# Why the charge deficit has a slow tail

**Problem.** Two quantum dots exchange electrons with each other and with leads held at fixed potential. In a capacitance model at 1.1 K, the gate charges (in electrons) are swept as $n_1=0.5+x$, $n_2=0.5-x$. The ground state for $x>0$ is $(N_1,N_2)=(1,0)$ throughout. Why does the black curve in panel (c), the mean charge missing from dot 1, bend into a slower decay? Tunnel coupling is omitted, so the deficit is purely thermal.

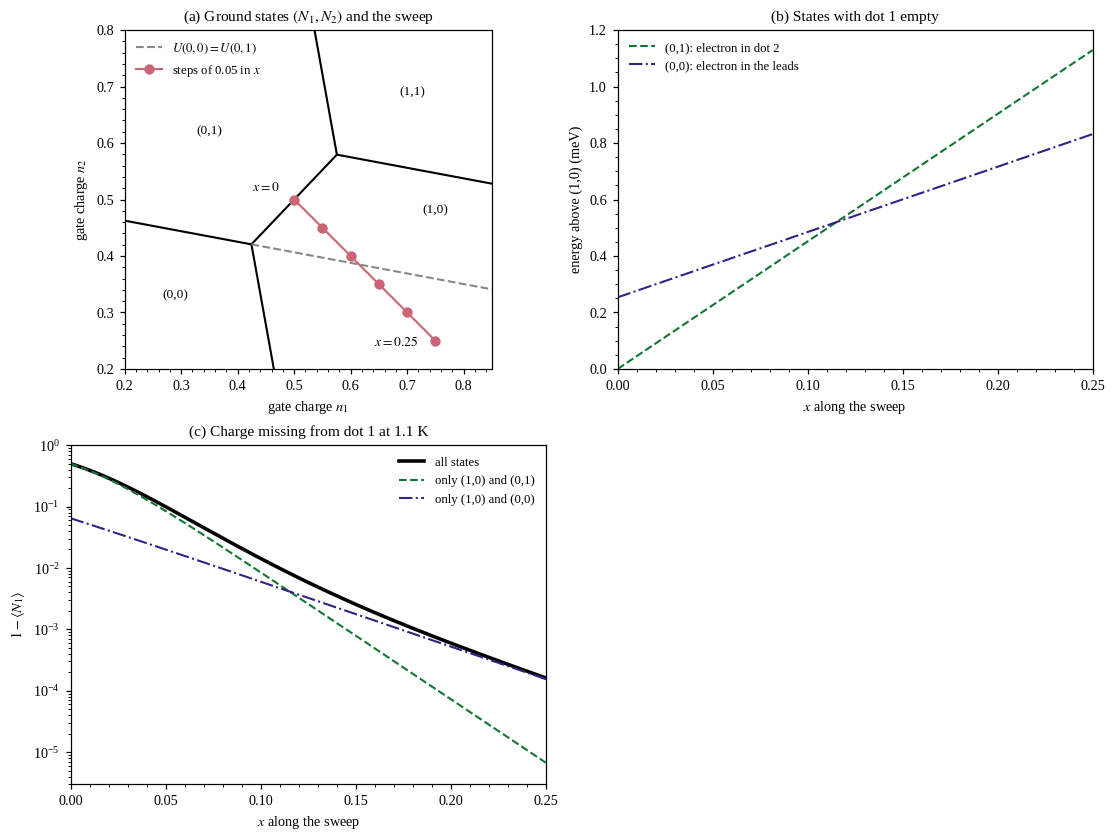

**Solution.**

*1. Turn the tail into an energy slope.* Where the deficit is small, it falls roughly as $e^{-\Delta/k_BT}$, with $\Delta$ the energy of the dominant state above (1,0) and $k_BT=0.0948$ meV. From $x=0.20$ to $0.25$ the black curve drops from about $6\times10^{-4}$ to $1.6\times10^{-4}$:

$$\frac{d\Delta}{dx}\approx\frac{0.0948\ \text{meV}\times\ln(6/1.6)}{0.05}\approx2.5\ \text{meV}.$$

*2. Identify the state.* Take the slopes of both lines in panel (b). Only the (0,0) line comes close; the (0,1) line is nearly twice as steep. In the tail, the missing electron is mostly in the leads.

*3. Explain the slopes.* The sweep lowers the level of dot 1 and raises that of dot 2. An electron moved between the dots pays for both shifts. An electron sent to the leads pays only for the first, because the leads stay put.

*4. Find the handover.* It lies where the lines in (b) cross. In (a), the sweep passes the grey dashed line at the same $x$; check between which two markers. This line continues the (0,0)–(0,1) boundary into the (1,0) region, where it separates no ground states but still decides which excited state is cheaper.

**Check.** At $x=0.25$ the lines in (b) differ by about 0.30 meV, so (0,0) should outweigh (0,1) by $e^{0.30/0.0948}\approx24$. Compare the right-hand ends of the two broken curves in (c).

**Answer.** The slow tail exists because the leads offer an escape whose cost grows only about half as fast.

Cost: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
